# Photon-statistics covariance between pixels

The counts that two pixels register from one light pulse can be correlated. Their covariance is derived here from the photon statistics of the pulse and the detection probabilities, and then evaluated for two silicon pixels.

## Premises and notation

A pulse contains $N$ photons, where $N$ is a random non-negative integer with mean $\langle N\rangle>0$ and finite variance $\mathrm{Var}(N)$. Angle brackets denote averages over many identically prepared pulses. The premises are:

1. Each photon has exactly one of several outcomes: it is counted in pixel $i$, with probability $p_i$, or it is counted nowhere, with probability $p_0=1-\sum_i p_i$.
2. The outcomes of different photons are independent of each other and of $N$, and the $p_i$ are the same for all photons.
3. A counted photon adds one count to its pixel, and no other process adds counts.

Let $X_{k,i}=1$ if photon $k$ is counted in pixel $i$, and $X_{k,i}=0$ otherwise. The count in pixel $i$ is then

$$N_i=\sum_{k=1}^{N}X_{k,i}. \tag{1}$$

Premise 1 gives two properties of these indicators:

$$X_{k,i}^2=X_{k,i},\qquad X_{k,i}X_{k,j}=0\quad (i\neq j). \tag{2}$$

## Moments at a given photon number

Fix $N=n$. Each of the $n$ terms in (1) has mean $p_i$, so

$$\langle N_i\,|\,n\rangle=n\,p_i. \tag{3}$$

For two different pixels, the product of the counts is a double sum, which splits into terms from one photon and terms from two photons:

$$N_iN_j=\sum_{k}X_{k,i}X_{k,j}+\sum_{k\neq l}X_{k,i}X_{l,j}.$$

The first sum vanishes by (2). The second has $n(n-1)$ terms, and by premise 2 each has mean $p_ip_j$. Hence

$$\langle N_iN_j\,|\,n\rangle=n(n-1)\,p_ip_j\qquad(i\neq j). \tag{4}$$

For a single pixel the one-photon terms survive, because $X_{k,i}^2=X_{k,i}$, and they contribute $np_i$:

$$\langle N_i^2\,|\,n\rangle=n\,p_i+n(n-1)\,p_i^2. \tag{5}$$

## Average over the photon number

By the law of total expectation, averaging (3), (4) and (5) over $n$ gives the unconditional moments. In particular, $\langle N_i\rangle=p_i\langle N\rangle$, and

$$\mathrm{Cov}(N_i,N_j)=p_ip_j\langle N(N-1)\rangle-p_ip_j\langle N\rangle^2 .$$

Since $\langle N(N-1)\rangle=\mathrm{Var}(N)+\langle N\rangle^2-\langle N\rangle$, the squared means cancel:

$$\boxed{\mathrm{Cov}(N_i,N_j)=p_ip_j\left[\mathrm{Var}(N)-\langle N\rangle\right]\qquad(i\neq j)} \tag{6}$$

The same steps applied to (5) give the variance in one pixel:

$$\mathrm{Var}(N_i)=p_i\langle N\rangle+p_i^2\left[\mathrm{Var}(N)-\langle N\rangle\right]. \tag{7}$$

The term $-\langle N\rangle$ in (6) comes from the exclusion in (2): a photon counted in one pixel is missing from the other.

Equations (6) and (7) are consistent under merging of pixels. With $D=\mathrm{Var}(N)-\langle N\rangle$,

$$\mathrm{Var}(N_1+N_2)=(p_1+p_2)\langle N\rangle+(p_1^2+p_2^2+2p_1p_2)D,$$

which is (7) for one pixel with detection probability $p_1+p_2$.

## Normalised forms

Define the pulse-integrated correlation $g=\langle N(N-1)\rangle/\langle N\rangle^2$. For $p_i,p_j>0$, dividing (6) by the product of the mean counts gives

$$\frac{\mathrm{Cov}(N_i,N_j)}{\langle N_i\rangle\langle N_j\rangle}=g-1. \tag{8}$$

The detection probabilities cancel. Light is called bunched here if $g>1$, which is equivalent to $\mathrm{Var}(N)>\langle N\rangle$.

With the Mandel parameter $Q=[\mathrm{Var}(N)-\langle N\rangle]/\langle N\rangle$, equation (7) reads $\mathrm{Var}(N_i)=p_i\langle N\rangle(1+p_iQ)$. If both variances are positive, the correlation coefficient is

$$\rho_{ij}=\frac{\mathrm{Cov}(N_i,N_j)}{\sqrt{\mathrm{Var}(N_i)\mathrm{Var}(N_j)}}=\frac{Q\sqrt{p_ip_j}}{\sqrt{(1+p_iQ)(1+p_jQ)}}. \tag{9}$$

## Four kinds of pulse

Let $\mu=\langle N\rangle$ and let $p_i,p_j>0$.

**Fixed photon number.** Here $\mathrm{Var}(N)=0$ and $Q=-1$, so $\mathrm{Cov}(N_i,N_j)=-p_ip_j\mu$. Because a variance cannot be negative, this is the lowest covariance that (6) permits at given $\mu$, $p_i$ and $p_j$.

**Poisson light.** Here $\mathrm{Var}(N)=\mu$ and $Q=0$, so the covariance vanishes. The counts are in fact independent. For two pixels, with $p_0=1-p_1-p_2$ and $m=n-n_1-n_2$ uncounted photons, the joint distribution is

$$P(n_1,n_2)=\sum_{m=0}^{\infty}e^{-\mu}\,\frac{\mu^{n_1+n_2+m}}{n_1!\,n_2!\,m!}\,p_1^{n_1}p_2^{n_2}p_0^{m}.$$

The sum over $m$ gives $e^{\mu p_0}$, and $e^{-\mu+\mu p_0}=e^{-\mu p_1}e^{-\mu p_2}$. Therefore

$$P(n_1,n_2)=\frac{e^{-\mu p_1}(\mu p_1)^{n_1}}{n_1!}\;\frac{e^{-\mu p_2}(\mu p_2)^{n_2}}{n_2!}, \tag{10}$$

a product of two Poisson distributions.

**Poisson light with fluctuating pulse energy.** Let $N$ be Poisson distributed with a mean $\Lambda$ that itself varies from pulse to pulse, with average $\mu$ and relative standard deviation $r$. At given $\Lambda$, $\langle N(N-1)\rangle=\Lambda^2$. Averaging over $\Lambda$ gives

$$\mathrm{Var}(N)-\mu=\langle\Lambda^2\rangle-\mu^2=r^2\mu^2,\qquad Q=r^2\mu, \tag{11}$$

and hence $\mathrm{Cov}(N_i,N_j)=p_ip_jr^2\mu^2$. This is also the covariance of the two conditional means $p_i\Lambda$ and $p_j\Lambda$, as (10) requires.

**Single-mode thermal light.** The photon number has the distribution $P(n)=(1-x)x^n$ with $x=\mu/(1+\mu)$. Differentiating the geometric series twice gives $\sum_n n(n-1)x^n=2x^2/(1-x)^3$, so

$$\langle N(N-1)\rangle=\frac{2x^2}{(1-x)^2}=2\mu^2.$$

It follows that $\mathrm{Var}(N)=\mu+\mu^2$, $Q=\mu$ and $\mathrm{Cov}(N_i,N_j)=p_ip_j\mu^2$, which is positive.

## Illustration: two silicon pixels sharing a laser pulse

A Poisson pulse of wavelength 850 nm with $\mu=$ 4000 photons falls on two adjacent silicon pixels at 300 K. Its mean energy is $\mu hc/\lambda=$ 9.35 × 10⁻¹⁶ J.

One photon carries 1.46 eV. The band gap of silicon is 1.12 eV at this temperature (compiled value, Dahvyd Wing 2021). The photon energy exceeds one gap but is less than two, so it can supply one electron–hole pair and not two. The model takes each absorbed photon to create one pair, whose electron is counted in the pixel where it was generated. Dark counts and readout noise are set to zero. Premises 1 and 3 then hold.

**Detection probabilities.** The pixels are squares of side $a=$ 10 µm that meet at $x=0$, with pixel 1 at $x<0$. The beam enters at normal incidence, is centred on the pixels in the $y$ direction, and has an irradiance proportional to $\exp\{-2[(x-x_0)^2+y^2]/w^2\}$, with $w=$ 5 µm and $x_0=$ 1 µm. Its profile is taken as unchanged with depth. Integration over each pixel gives the fractions of the beam

$$f_{1}=\frac{\eta}{2}\left[\mathrm{erf}\frac{\sqrt2(a+x_0)}{w}-\mathrm{erf}\frac{\sqrt2x_0}{w}\right],\qquad f_{2}=\frac{\eta}{2}\left[\mathrm{erf}\frac{\sqrt2(a-x_0)}{w}+\mathrm{erf}\frac{\sqrt2x_0}{w}\right],$$

where $\eta=\mathrm{erf}[a/(\sqrt2w)]$ is the fraction within the pixel height.

The surface transmits an assumed fraction $\tau=$ 0.7. The absorption coefficient has the assumed value $\kappa=$ 500 cm⁻¹, and the collecting layer has thickness $d=$ 10 µm. For a single pass, the Beer–Lambert law gives

$$p_i=\tau\left(1-e^{-\kappa d}\right)f_i .$$

The results are $p_1=$ 0.0906 and $p_2=$ 0.172.

**Counts.** The mean counts are $\langle N_1\rangle=$ 362 and $\langle N_2\rangle=$ 689. For the Poisson pulse each variance equals the corresponding mean, and the covariance is zero although both pixels are lit by the same pulse.

The table compares this pulse with the three other kinds at the same $\mu$ and the same $p_i$. The fluctuating pulse has an assumed relative spread $r=$ 0.02.

| Pulse | $\mathrm{Var}(N)$ | $\mathrm{Cov}(N_1,N_2)$ | $\rho_{12}$ |
|---|---|---|---|
| Fixed photon number | 0 | −62.4 | −0.144 |
| Poisson | 4000 | 0 | 0 |
| Poisson, fluctuating energy | 10400 | 99.9 | 0.165 |
| Single-mode thermal | 1.60 × 10⁷ | 2.50 × 10⁵ | 0.998 |

The covariances and correlation coefficients are those of the model, since they rest on the assumed $\tau$, $\kappa$ and, for the third row, $r$. The signs follow from (6) alone: negative for the fixed photon number, zero for the Poisson pulse, and positive for the two pulses with $\mathrm{Var}(N)>\mu$.

The correlation coefficient changes sign at $Q=0$, the value for Poisson light, in the plot of (9) against the Mandel parameter at fixed $p_1=$ 0.0906 and $p_2=$ 0.172. The curve starts at −0.144 for the fixed photon number, $Q=-1$, and rises ever more slowly as $Q$ grows. The pulse with fluctuating energy lies at $Q=$ 1.6, while the thermal pulse, with $Q=$ 4000, is far beyond the plotted range.

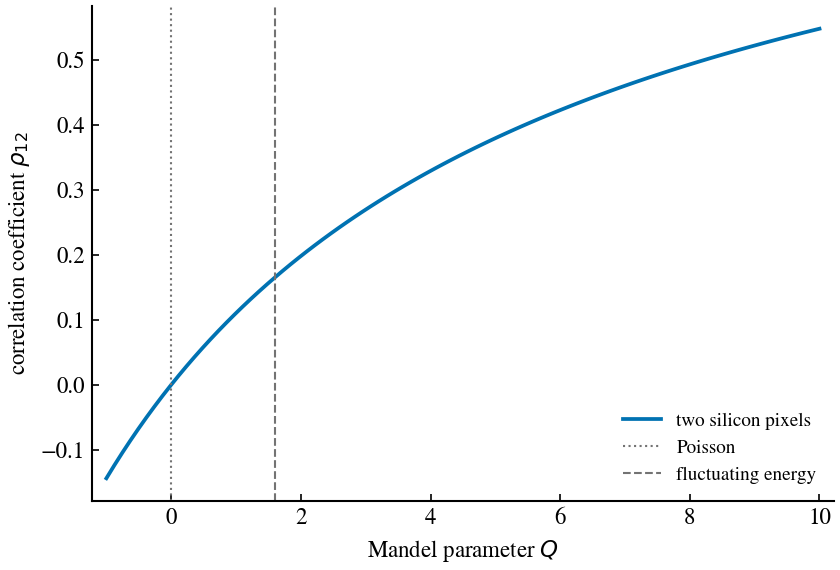

